# All-electron density reconstruction and the Fermi contact density

In the projector augmented-wave (PAW) method the electron density is the density of smooth pseudo orbitals plus a correction confined to spheres around the nuclei. The reconstructed spin density at a nucleus, called the Fermi contact density, fixes the isotropic hyperfine constant of that nucleus.

## Statement

### Premises and conventions

SI units are used, and $a_0$ is the Bohr radius. The origin lies at the nucleus under study, a fixed point of charge number $Z$. Spins are measured in units of $\hbar$. An electron of spin $\mathbf s$ has the magnetic moment $-g_e\mu_B\mathbf s$ with $g_e>0$, and the nucleus is a point dipole of moment $g_N\mu_N\mathbf I$.

**P1 (orbitals).** The electrons occupy orthonormal, non-relativistic orbitals with spin $\sigma=\uparrow,\downarrow$ along $z$. The valence orbitals $\psi_{k\sigma}$ have occupations $f_{k\sigma}$. The core orbitals are frozen, and each holds two electrons of opposite spin in one spatial function. Their total density is $n_{\rm core}$.

**P2 (channels).** The nucleus is the centre of a sphere $\Omega$ of radius $r_c$, and spheres of different nuclei do not overlap. A channel $i$ consists of three real functions, the same for both spins:

- The partial wave $\phi_i=R_i(r)Y_i(\hat{\mathbf r})$, where $Y_i$ is a real spherical harmonic of degree $l_i$. The function $R_i$ is the regular solution of the radial Schrödinger equation at an energy $\varepsilon_i$, in the Coulomb potential of the nucleus plus a potential $V_0(r)$ that is a power series in $r$.
- The pseudo partial wave $\tilde\phi_i=\tilde R_i(r)Y_i(\hat{\mathbf r})$, which is smooth at the origin and equals $\phi_i$ for $r\ge r_c$.
- The projector $\tilde p_i$, which vanishes outside $\Omega$ and obeys $\langle\tilde p_i|\tilde\phi_j\rangle=\delta_{ij}$.

**P3 (transformation).** Each valence orbital follows from a continuous pseudo orbital $\tilde\psi$ by

$$\psi=\tilde\psi+\sum_i c_i\,(\phi_i-\tilde\phi_i),\qquad c_i=\langle\tilde p_i|\tilde\psi\rangle. \tag{1}$$

The sum is written for one sphere. Each further sphere adds a sum of the same form.

**P4 (completeness).** Inside $\Omega$, every occupied pseudo orbital is a linear combination of the $\tilde\phi_i$.

**P5 (spin multiplet).** For the hyperfine coupling, the occupied orbitals form the member $M_S=S$ of a spin multiplet with $S>0$ and no orbital degeneracy. The coupling is treated in first order within this multiplet.

### Results

Define the pseudo density and the on-site density matrix of each spin by

$$\tilde n_\sigma(\mathbf r)=\sum_k f_{k\sigma}|\tilde\psi_{k\sigma}(\mathbf r)|^2,\qquad \rho^\sigma_{ij}=\sum_k f_{k\sigma}\langle\tilde\psi_{k\sigma}|\tilde p_i\rangle\langle\tilde p_j|\tilde\psi_{k\sigma}\rangle. \tag{2}$$

Write $\tilde n=\tilde n_\uparrow+\tilde n_\downarrow$ and $\rho_{ij}=\rho^\uparrow_{ij}+\rho^\downarrow_{ij}$. The spin densities $m=n_\uparrow-n_\downarrow$ and $\tilde m=\tilde n_\uparrow-\tilde n_\downarrow$ are numbers per volume.

**Density.** Under P1–P4 the all-electron density is

$$n(\mathbf r)=\tilde n(\mathbf r)+\sum_{ij}\rho_{ij}\left[\phi_i(\mathbf r)\phi_j(\mathbf r)-\tilde\phi_i(\mathbf r)\tilde\phi_j(\mathbf r)\right]+n_{\rm core}(\mathbf r). \tag{3}$$

**Contact density.** At the nucleus the channels with $l\ge1$ drop out, and the sum runs over the s channels ($l=0$):

$$m(0)=\tilde m(0)+\sum_{i,j\in s}\left(\rho^\uparrow_{ij}-\rho^\downarrow_{ij}\right)\left[\phi_i(0)\phi_j(0)-\tilde\phi_i(0)\tilde\phi_j(0)\right]. \tag{4}$$

**One s channel.** If there is a single s channel, with $\tilde\phi_s(0)\ne0$, the reconstruction reduces to the Van de Walle–Blöchl ratio formula

$$|\psi(0)|^2=K^2|\tilde\psi(0)|^2,\qquad m(0)=K^2\tilde m(0),\qquad K=\frac{\phi_s(0)}{\tilde\phi_s(0)}. \tag{5}$$

**Hyperfine constant.** With P5 added, the isotropic coupling of the nuclear spin to the total electron spin $\mathbf S$ is

$$H_{\rm iso}=a\,\mathbf I\cdot\mathbf S,\qquad a=\frac{2\mu_0}{3}\,g_e\mu_B\,g_N\mu_N\,\frac{m(0)}{2S}. \tag{6}$$

The constant $a$ is an energy. For $S=1/2$ the divisor $2S$ equals one.

## Proof

### 1. The density of one orbital

Drop the labels $k\sigma$. Introduce the two one-centre expansions and the residual of the pseudo orbital,

$$\psi^1=\sum_i c_i\phi_i,\qquad \tilde\psi^1=\sum_i c_i\tilde\phi_i,\qquad \eta=\tilde\psi-\tilde\psi^1 .$$

By definition $\tilde\psi=\tilde\psi^1+\eta$, and (1) gives $\psi=\psi^1+\eta$. The two orbitals therefore share the same residual. Their squared moduli are

$$|\psi|^2=|\psi^1|^2+2\,\mathrm{Re}(\eta^*\psi^1)+|\eta|^2,$$

$$|\tilde\psi|^2=|\tilde\psi^1|^2+2\,\mathrm{Re}(\eta^*\tilde\psi^1)+|\eta|^2 .$$

Subtraction removes $|\eta|^2$ and leaves

$$|\psi|^2=|\tilde\psi|^2+|\psi^1|^2-|\tilde\psi^1|^2+2\,\mathrm{Re}\left[\eta^*(\psi^1-\tilde\psi^1)\right]. \tag{7}$$

This identity does not use P4. Outside $\Omega$ its last term vanishes, because $\phi_i=\tilde\phi_i$ there and hence $\psi^1=\tilde\psi^1$.

Inside $\Omega$, P4 gives $\tilde\psi=\sum_j d_j\tilde\phi_j$ with some coefficients $d_j$. The projectors are confined to $\Omega$, so this expansion may be inserted into $c_i$:

$$c_i=\sum_j d_j\langle\tilde p_i|\tilde\phi_j\rangle=d_i .$$

Thus $\eta=0$ inside $\Omega$. The last term of (7) vanishes in both regions, and expanding the one-centre terms gives

$$|\psi|^2=|\tilde\psi|^2+\sum_{ij}c_i^*c_j\left(\phi_i\phi_j-\tilde\phi_i\tilde\phi_j\right). \tag{8}$$

A point lies in at most one sphere, and the differences $\phi_i-\tilde\phi_i$ of all other spheres vanish at that point. The corrections from different spheres therefore add without cross terms.

### 2. Sum over orbitals and normalisation

Multiply (8) by $f_{k\sigma}$ and sum over $k$. The first term becomes $\tilde n_\sigma$. Since $c_i^*=\langle\tilde\psi|\tilde p_i\rangle$, the weighted sum of $c_i^*c_j$ is the matrix $\rho^\sigma_{ij}$ of (2). By P1 each spin carries half of the core density, so

$$n_\sigma=\tilde n_\sigma+\sum_{ij}\rho^\sigma_{ij}\left(\phi_i\phi_j-\tilde\phi_i\tilde\phi_j\right)+\tfrac12 n_{\rm core}. \tag{9}$$

Adding the two spins proves (3). In their difference the core term cancels.

The integral of (8) over all space fixes the scale of the pseudo orbital. Because $\psi$ has unit norm,

$$\langle\tilde\psi|\tilde\psi\rangle+\sum_{ij}c_i^*Q_{ij}c_j=1,\qquad Q_{ij}=\int_\Omega\left(\phi_i\phi_j-\tilde\phi_i\tilde\phi_j\right)d^3r. \tag{10}$$

The pseudo orbitals in (2)–(5) must be normalised by this condition. It reduces to $\langle\tilde\psi|\tilde\psi\rangle=1$ when all $Q_{ij}$ vanish.

### 3. Partial waves at the nucleus

The Coulomb potential energy of an electron is $-Z\hbar^2/(m_ea_0r)$. With the channel index dropped, the radial equation reads

$$R''+\frac2rR'-\frac{l(l+1)}{r^2}R+\frac{2Z}{a_0r}R=\frac{2m_e}{\hbar^2}\left[V_0(r)-\varepsilon\right]R .$$

Insert the Frobenius series $R\propto r^\gamma(1+br+\dots)$. The right side begins at order $r^\gamma$, so the terms of orders $r^{\gamma-2}$ and $r^{\gamma-1}$ on the left must vanish:

$$\gamma(\gamma+1)=l(l+1),\qquad b\left[(\gamma+1)(\gamma+2)-l(l+1)\right]+\frac{2Z}{a_0}=0 .$$

The first equation has the roots $\gamma=l$ and $\gamma=-l-1$, and the regular solution belongs to $\gamma=l$. The bracket in the second equation then equals $2(l+1)$, so

$$R\propto r^l\left[1-\frac{Zr}{(l+1)a_0}+\dots\right].$$

A partial wave with $l\ge1$ vanishes at the nucleus, while an s wave has a finite, non-zero value there.

The pseudo partial waves need not solve this equation, and for them the argument rests on continuity. Along a direction $\hat{\mathbf r}$, the function $\tilde\phi_i$ tends to $\tilde R_i(0)Y_i(\hat{\mathbf r})$ as $r\to0$. This limit must be the same in all directions. For $l\ge1$ the harmonic is not constant, which forces $\tilde R_i(0)=0$.

At the origin, therefore, each product in (9) vanishes unless both $i$ and $j$ are s channels. The difference of the two spins is then (4).

### 4. A single s channel

Let there be one s channel and any number of channels with $l\ge1$. By step 3 each one-centre expansion has a single term at the origin, so

$$\psi(0)=c_s\phi_s(0)+\eta(0),\qquad \tilde\psi(0)=c_s\tilde\phi_s(0)+\eta(0).$$

Multiply the second equation by $K$ and subtract the first. The coefficient $c_s$ cancels:

$$K\tilde\psi(0)-\psi(0)=(K-1)\,\eta(0). \tag{11}$$

For an incomplete set of partial waves, (11) is the error in the amplitude given by the ratio formula. Under P4 the residual is zero, and $\psi(0)=K\tilde\psi(0)$. Taking the squared modulus proves the first part of (5).

The factor $K$ is the same for all orbitals and both spins. It can be taken out of the sum over occupied orbitals, which gives $m(0)=K^2\tilde m(0)$. The projectors do not appear in $K$, and a common rescaling of $\phi_s$ and $\tilde\phi_s$ leaves it unchanged.

### 5. The contact interaction

The nuclear moment $\boldsymbol\mu=g_N\mu_N\mathbf I$ has the vector potential $\mathbf A=(\mu_0/4\pi)\,\nabla\times(\boldsymbol\mu/r)$. Its field is

$$\mathbf B=\nabla\times\mathbf A=\frac{\mu_0}{4\pi}\left[\nabla(\boldsymbol\mu\cdot\nabla)\frac1r-\boldsymbol\mu\,\nabla^2\frac1r\right].$$

For $r>0$, differentiation gives $\partial_\alpha\partial_\beta(1/r)=(3\hat r_\alpha\hat r_\beta-\delta_{\alpha\beta})/r^3$, whose angular average is zero. By Gauss's theorem, the integral of $\partial_\alpha\partial_\beta(1/r)$ over a ball centred at the origin equals the integral of $-\hat r_\alpha\hat r_\beta$ over all directions, which is $-(4\pi/3)\delta_{\alpha\beta}$. As a distribution, then,

$$\partial_\alpha\partial_\beta\frac1r=\mathcal P\,\frac{3\hat r_\alpha\hat r_\beta-\delta_{\alpha\beta}}{r^3}-\frac{4\pi}{3}\delta_{\alpha\beta}\,\delta^3(\mathbf r).$$

Here $\mathcal P$ means that a ball around the origin is excluded from integrals and its radius is taken to zero. The trace of this relation is $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. The two delta terms in $\mathbf B$ combine with the coefficient $-4\pi/3+4\pi=8\pi/3$, so

$$\mathbf B=\frac{\mu_0}{4\pi}\,\mathcal P\,\frac{3(\boldsymbol\mu\cdot\hat{\mathbf r})\hat{\mathbf r}-\boldsymbol\mu}{r^3}+\frac{2\mu_0}{3}\,\boldsymbol\mu\,\delta^3(\mathbf r). \tag{12}$$

An electron spin has the energy $g_e\mu_B\,\mathbf s\cdot\mathbf B$ in this field. The first term of (12) couples the spins through a traceless tensor. It has no isotropic part, and it averages to zero over a spherical spin density. The second term, summed over the electrons $t$, gives

$$H_{\rm iso}=\frac{2\mu_0}{3}\,g_e\mu_B\,g_N\mu_N\;\mathbf I\cdot\sum_t\mathbf s_t\,\delta^3(\mathbf r_t). \tag{13}$$

The sum in (13) is a vector under spin rotations. By the Wigner–Eckart theorem it acts within the multiplet of P5 as $\lambda\mathbf S$, with one constant $\lambda$. To find $\lambda$, take the expectation value of the $z$ component in the state $M_S=S$. Each electron contributes $+1/2$ or $-1/2$ times its density at the origin, so

$$\lambda S=\tfrac12\left[n_\uparrow(0)-n_\downarrow(0)\right]=\tfrac12 m(0).$$

Inserting $\lambda=m(0)/(2S)$ into (13) proves (6).

With $\mathbf F=\mathbf I+\mathbf S$, the operator $\mathbf I\cdot\mathbf S$ has the eigenvalues $\tfrac12[F(F+1)-I(I+1)-S(S+1)]$. For $I=S=1/2$ the triplet $F=1$ lies at $a/4$ and the singlet $F=0$ at $-3a/4$. For $a>0$ the transition between them has the frequency

$$\nu=a/h. \tag{14}$$

## Illustration: the ground-state hyperfine line of hydrogen

Take a model hydrogen atom with a fixed point nucleus of $Z=1$, an assumed spin $I=1/2$ and an assumed $g_N$ = 5.6. The sphere has the assumed radius $r_c$ = 1 $a_0$. There is no core, and one spin-up electron occupies the 1s orbital, so $S=1/2$ and $m=|\psi|^2$. This state is spherical and has no orbital angular momentum, so (6) is its entire first-order hyperfine coupling.

Put $x=r/a_0$ and measure amplitudes in units of $(\pi a_0^3)^{-1/2}$. The orbital is then $\psi=e^{-x}$, and norms take the form $4\int x^2\psi^2\,dx$. Use a single s channel with

$$\phi_s=e^{-x},\qquad \tilde\phi_s=C\,\frac{\sin qx}{x}\quad(x<1),\qquad \tilde\phi_s=e^{-x}\quad(x\ge1).$$

At $x=1$ the function $x\phi_s$ has the value $1/e$ and zero slope. Matching both requires $C\sin q=1/e$ and $Cq\cos q=0$. The nodeless solution is $q=\pi/2$, $C=1/e$, which gives

$$\tilde\phi_s(0)=Cq=\frac{\pi}{2e},\qquad K=\frac{2e}{\pi}.$$

Numerically, $K$ = 1.731 and $K^2$ = 2.995.

Inside the sphere choose $\tilde p_s=\tilde\phi_s/\int_\Omega\tilde\phi_s^2\,d^3r$. The pseudo orbital $\tilde\psi=\tilde\phi_s$ then has $c_s=1$, and (1) maps it onto the 1s orbital. Premise P4 holds by construction, with $\rho^\uparrow_{ss}=1$ and $\rho^\downarrow_{ss}=0$.

The norms inside the sphere are

$$4\int_0^1x^2e^{-2x}\,dx=1-5e^{-2},\qquad 4e^{-2}\int_0^1\sin^2\frac{\pi x}{2}\,dx=2e^{-2}.$$

Their difference is $Q_{ss}=1-7e^{-2}$ = 0.0527. Both orbitals have the norm $5e^{-2}$ outside the sphere, so $\langle\tilde\psi|\tilde\psi\rangle=7e^{-2}$ = 0.947, and (10) is satisfied.

The two terms of (4), converted to frequencies by (6) and (14), are as follows.

| Contribution | Density at the nucleus | Value in $a_0^{-3}$ | Share of $\nu$ in MHz |
|---|---|---|---|
| Pseudo orbital | $K^{-2}/(\pi a_0^3)$ | 0.1063 | 476.3 |
| On-site correction | $(1-K^{-2})/(\pi a_0^3)$ | 0.2120 | 950.1 |
| Sum | $1/(\pi a_0^3)$ | 0.3183 | 1426.5 |

The sum equals $K^2\tilde m(0)$, as (5) requires, and is the density of the 1s orbital at the origin. The on-site correction holds 5.27 % of the electron's charge but supplies 66.6 % of the contact density.

The spin density $m$ of the 1s orbital is plotted with its two parts, the pseudo density $\tilde m$ and the on-site correction, from the nucleus out to the sphere radius $r_c$ = 1 $a_0$. The pseudo density is flat at the nucleus and lies below $m$ there by the factor $K^2$ = 2.995. The correction carries the whole cusp and falls to zero at $r_c$, where $\tilde m$ joins $m$ smoothly.

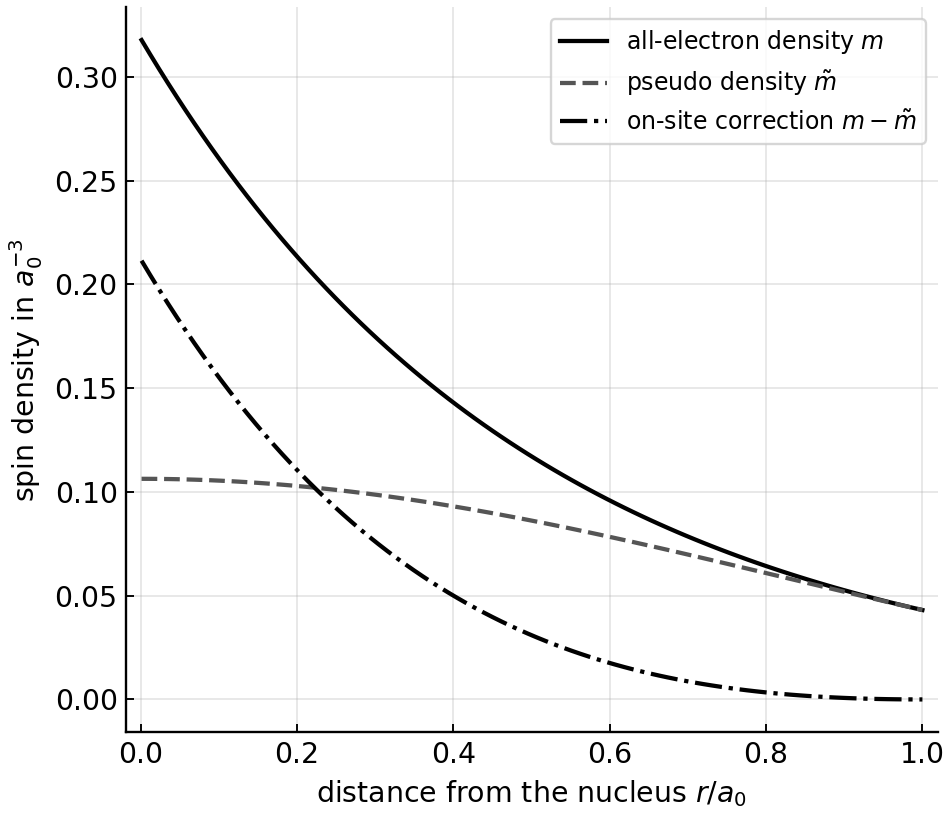

The frequency is proportional to the nuclear $g$ factor, with $\nu/g_N$ = 254.7 MHz. For the assumed $g_N$, the hyperfine line of the model lies at $\nu$ = 1426 MHz, which corresponds to a vacuum wavelength of 21.0 cm.